# Steady growth per cycle with two incomplete half-reactions

An atomic layer deposition (ALD) cycle for aluminium oxide consists of a trimethylaluminium (TMA) dose, a purge, a water dose and a second purge. Let the TMA dose convert a fraction $a$ of the hydroxyl sites it meets, and let the water dose convert a fraction $b$ of the methyl sites it meets. The cycle is underdosed when $a<1$ and $b<1$. This tutorial derives the growth per cycle in the periodic state, relative to the growth with both doses saturated:

$$g=\frac{ab}{a+b-ab}.$$

It then connects $a$ and $b$ to pressure and dose time, and evaluates a model process.

## 1. Premises and notation

1. The surface is flat and every part of it receives the same dose. A reactive site is either a hydroxyl group (OH) or a methyl group bound to aluminium (CH₃). The total number of sites per area is $N$.
2. In the TMA dose, Al(CH₃)₃ reacts with OH and releases methane. In the water dose, each reacting H₂O turns one CH₃ site into one OH site and releases one methane molecule.
3. The purges remove all unreacted gas and all methane. Between doses the sites do not change: nothing desorbs, and neighbouring OH groups do not combine to release water.
4. A site that misses its reaction stays at the surface. It reacts in later doses with the same probability as a newly formed site of its kind.
5. During a dose the temperature and the partial pressure of the reactant are constant. The reaction rate is proportional to the number of sites still available.

The fraction of sites that are OH just before the TMA dose of cycle $n$ is $x_n$. The fraction that are CH₃ at that moment is $1-x_n$.

### Why the number of sites can stay constant

Suppose that an arriving TMA molecule reacts with $m$ hydroxyl groups on average. It removes $m$ OH sites and keeps $3-m$ of its methyl groups, so the number of sites changes by

$$(3-m)-m=3-2m$$

per aluminium atom. The water dose replaces sites one for one and leaves their number unchanged. A periodic state with nonzero growth must return to the same number of sites after each cycle, so the average over the cycle must be $m=3/2$.

We take this average to hold throughout the TMA dose. Then $N$ is constant during the dose as well, and the half-reactions per aluminium atom are

$$\tfrac32\,\mathrm{OH^*}+\mathrm{Al(CH_3)_3}\rightarrow \mathrm{AlO_{3/2}(CH_3)^*_{3/2}}+\tfrac32\,\mathrm{CH_4},$$

$$\tfrac32\,\mathrm{CH_3^*}+\tfrac32\,\mathrm{H_2O}\rightarrow\tfrac32\,\mathrm{OH^*}+\tfrac32\,\mathrm{CH_4}.$$

The asterisk marks a surface site. Each converted OH site corresponds to $2/3$ of an aluminium atom deposited.

## 2. From a dose to a converted fraction

The fractions $a$ and $b$ can serve as constants of the process if they do not depend on the state of the surface at the start of the dose. Premise 5 ensures this, as the rate equations show.

Let $J_A$ be the number of TMA molecules striking unit area per unit time. Let $\beta_A$ be the probability that a striking molecule reacts on a surface with all sites hydroxylated. With an OH fraction $x$, premise 5 makes this probability $\beta_A x$. Each reacting molecule removes $3/2$ OH sites on average, so

$$N\frac{dx}{dt}=-\tfrac32\,\beta_A J_A\,x .$$

Separating the variables and integrating over the dose time $t_A$ gives

$$\frac{x(t_A)}{x(0)}=e^{-u},\qquad u=\frac{3\beta_A J_A t_A}{2N}.$$

The surviving fraction does not contain $x(0)$. The converted fraction is therefore

$$a=1-e^{-u}$$

for every starting coverage.

For water, let $\beta_B$ be the reaction probability on a surface with all sites methylated, $J_B$ the impingement rate and $t_B$ the dose time. One water molecule converts one site. The same integration, with 1 in place of $3/2$, gives

$$b=1-e^{-v},\qquad v=\frac{\beta_B J_B t_B}{N}.$$

The impingement rate follows from the Maxwell velocity distribution of an ideal gas. At pressure $p$ and temperature $T$, the number density is $p/(k_BT)$. For molecules of mass $M$, the velocity component toward the surface contributes the one-sided average

$$\int_0^\infty v_z\sqrt{\frac{M}{2\pi k_BT}}\;e^{-Mv_z^2/(2k_BT)}\,dv_z=\sqrt{\frac{k_BT}{2\pi M}} .$$

The product of density and one-sided average is

$$J=\frac{p}{\sqrt{2\pi M k_BT}} .$$

## 3. One cycle as a map

Start cycle $n$ with an OH fraction $x_n$.

**TMA dose.** The dose converts $a x_n$ and leaves $(1-a)x_n$ as OH. All other sites are now CH₃, and their fraction is

$$w_n=1-(1-a)x_n .$$

**Water dose.** The dose converts $b w_n$ back to OH. The OH groups that survived the TMA dose are still present, so the next cycle starts with

$$x_{n+1}=(1-a)x_n+b\left[1-(1-a)x_n\right].$$

Collecting the terms in $x_n$ gives

$$x_{n+1}=b+q\,x_n,\qquad q=(1-a)(1-b).$$

The number $q$ is the factor by which one cycle reduces the memory of the starting surface.

## 4. The periodic state

In the periodic state $x_{n+1}=x_n=x^*$. The map then requires

$$(1-q)\,x^*=b .$$

Expanding the product in $q$ gives

$$1-q=1-(1-a-b+ab)=a+b-ab .$$

For $0<a\le1$ and $0<b\le1$ we have $0\le q<1$. Division by $1-q$ is therefore allowed, and there is one periodic state:

$$x^*=\frac{b}{a+b-ab}.$$

The TMA dose converts the fraction $a x^*$ of all sites. With both doses saturated, $a=b=1$ gives $x^*=1$, and the converted fraction is 1. Aluminium deposition is proportional to the converted fraction, so the relative growth is

$$\boxed{\,g=a x^*=\frac{ab}{a+b-ab}\,}$$

**Balance check.** The CH₃ fraction before the water dose is

$$w^*=1-\frac{(1-a)b}{a+b-ab}=\frac{a}{a+b-ab}.$$

Water converts $b w^*$, which again equals $g$. Each cycle thus creates as many OH sites as it consumes. It deposits $\tfrac23Ng$ aluminium atoms and takes up $Ng$ oxygen atoms per area. The ratio of oxygen to aluminium added is $3/2$, so in this model underdosing lowers the growth per cycle without changing the composition of the added oxide.

### Approach to the periodic state

Subtract $x^*=b+qx^*$ from the map:

$$x_{n+1}-x^*=q\,(x_n-x^*) .$$

Repeated use gives $x_n-x^*=q^{\,n-1}(x_1-x^*)$. Since $0\le q<1$, the deviation tends to zero from any starting surface.

For a fully hydroxylated start, $x_1=1$. The relative growth in cycle $n$ is $g_n=a x_n$, and hence

$$g_n=g+(a-g)\,q^{\,n-1}.$$

The first cycle gives $g_1=a$. Later cycles approach $g$ from above when $b<1$ and $a<1$.

## 5. Why the product $ab$ is too small

The product $ab$ would follow if the OH fraction before the TMA dose were $b$. That would require the preceding water dose to start from a surface with all sites methylated. An incomplete TMA dose leaves some sites as OH, and these sites are still available in the next cycle.

The difference between the two expressions is

$$g-ab=ab\,\frac{1-(a+b-ab)}{a+b-ab}
=\frac{ab\,(1-a)(1-b)}{a+b-ab}.$$

It is positive when both doses are incomplete, and it vanishes when either dose is complete. A geometric series displays the carried-over sites:

$$g=\frac{ab}{1-q}=ab\,(1+q+q^2+\cdots).$$

The product is the first term. The remaining terms come from the memory of earlier cycles.

### The same result from one site's waiting time

Follow one site that has just become OH in a water dose. Each later TMA dose converts it with probability $a$. The probability that conversion happens at dose number $k$ is $a(1-a)^{k-1}$, and the mean number of TMA doses needed is

$$\sum_{k=1}^{\infty}k\,a(1-a)^{k-1}=\frac1a .$$

The mean number of water doses needed for the return to OH is likewise $1/b$. The first of these water doses belongs to the same cycle as the successful TMA dose, so that cycle must not be counted twice. The mean number of cycles between successive returns to OH is

$$\frac1g=\frac1a+\frac1b-1 .$$

By the renewal theorem, the long-run number of conversions per site and cycle is the reciprocal of this mean. Inverting the right-hand side gives $ab/(a+b-ab)$ again.

## 6. Consequences for setting doses

**Bounds.** Since $1/b-1\ge0$, the reciprocal form gives $1/g\ge1/a$, and therefore $g\le a$. Exchanging the roles of $a$ and $b$ gives $g\le b$. Together with section 5,

$$ab\le g\le \min(a,b).$$

Saturating one dose therefore cannot raise the relative growth above the converted fraction of the other.

**Prediction from three growth measurements.** Let $G_s$ be the periodic growth per cycle with both doses saturated. Let $G_A$ be the growth with the chosen TMA dose and saturated water, and $G_B$ the growth with saturated TMA and the chosen water dose. Setting $b=1$ and $a=1$ in turn gives $G_A=aG_s$ and $G_B=bG_s$. The growth $G=gG_s$ with both chosen doses then obeys

$$\frac1G=\frac1{G_A}+\frac1{G_B}-\frac1{G_s}.$$

Under the stated premises, this relation predicts the doubly underdosed process without knowledge of the reaction probabilities.

**Dose times.** From $a=1-e^{-u}$ we obtain $1/a=1+1/(e^u-1)$, with the same form for $b$ and $v$. Thus

$$\frac1g=1+\frac1{e^u-1}+\frac1{e^v-1}.$$

Doubling the TMA dose time at constant pressure replaces $u$ by $2u$. It lowers $1/g$ by

$$\frac1{e^u-1}-\frac1{e^{2u}-1}
=\frac{e^u}{e^{2u}-1}
=\frac1{2\sinh u}.$$

Doubling the water dose time lowers $1/g$ by $1/(2\sinh v)$. Because $\sinh$ increases with its argument, doubling the dose with the smaller exponent gives the larger gain.

**Small doses.** For $u,v\to0$ at a fixed ratio, $e^u-1\to u$ and $e^v-1\to v$ to leading order. Then

$$g\to\frac{uv}{u+v},\qquad ab\to uv .$$

Halving both small doses halves $g$ to leading order, whereas it would reduce the product to one quarter.

## 7. Numerical illustration: underdosed TMA and water

Consider a model process with gas and surface at 373.15 K. TMA is treated as a gas of single Al(CH₃)₃ molecules. The doses and molecular masses are:

| Quantity | TMA | Water |
|---|---:|---:|
| Partial pressure (Pa) | 2 | 10 |
| Dose time (s) | 0.1 | 0.1 |
| Molecular mass (amu) | 72.09 | 18.015 |

The model uses these assumed parameters: reaction probabilities $\beta_A=$ 0.001 and $\beta_B=$ 0.0001, a site density $N=$ 6 nm⁻², and an aluminium density in the film of 35 nm⁻³. The results below belong to this model.

**Step 1: impingement rates.** The formula for $J$ gives $J_A=$ 3.21 × 10⁴ nm⁻² s⁻¹ and $J_B=$ 3.21 × 10⁵ nm⁻² s⁻¹.

**Step 2: converted fractions.** The exponents are $u=$ 0.803 and $v=$ 0.536. They give $a=$ 0.552 and $b=$ 0.415.

**Step 3: periodic growth.** The denominator $a+b-ab$ is 0.738, so

$g=$ 0.310.

The product $ab$ is 0.229. The periodic growth is larger than this product by a factor of 1.36.

The periodic growth $g$ stays between the product $ab$ and the bound $b$; the product falls away much faster for short doses, and all three curves approach 1 for long ones. They are plotted against a common dose time $t_A=t_B$, with the partial pressures fixed at 2 Pa for TMA and 10 Pa for water, and with the temperature, reaction probabilities and site density of the model process. The vertical line marks the dose time of 0.1 s used here.

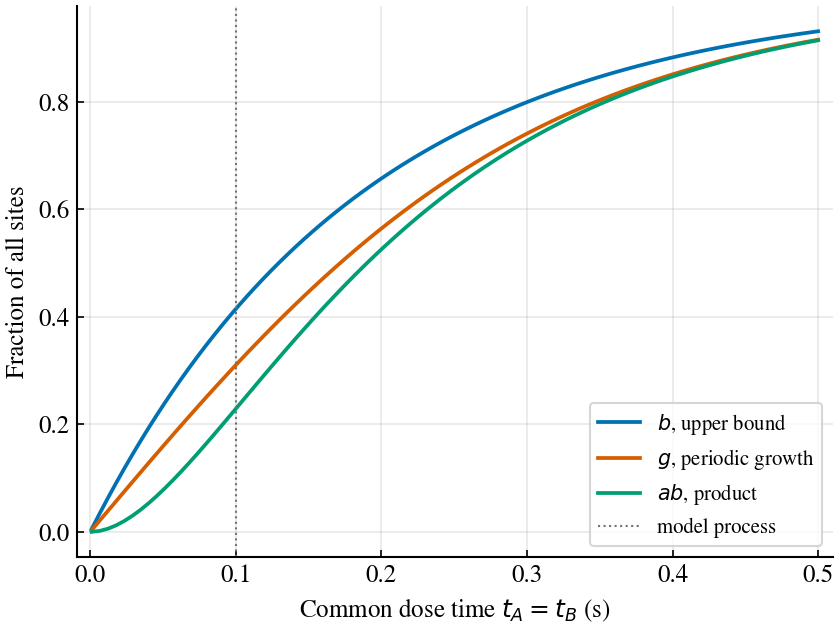

**Step 4: deposited aluminium and thickness.** The areal deposition is $\tfrac23Ng=$ 1.24 aluminium atoms per nm² and cycle. Dividing by the aluminium density of the film gives a mean thickness of 0.0355 nm per cycle. With both doses saturated, the same model gives 0.114 nm per cycle.

**Step 5: first cycles.** The memory factor is $q=$ 0.262. From a fully hydroxylated start, the relative growth develops as follows:

| Cycle | Relative growth $g_n$ |
|---|---:|
| 1 | 0.552 |
| 2 | 0.374 |
| 3 | 0.327 |
| 4 | 0.315 |
| Periodic state | 0.310 |

**Step 6: which dose to lengthen.** Doubling the TMA dose time raises the periodic relative growth to 0.376. Doubling the water dose time instead raises it to 0.429. Water has the smaller exponent here, and its longer dose gives the larger gain, in agreement with section 6.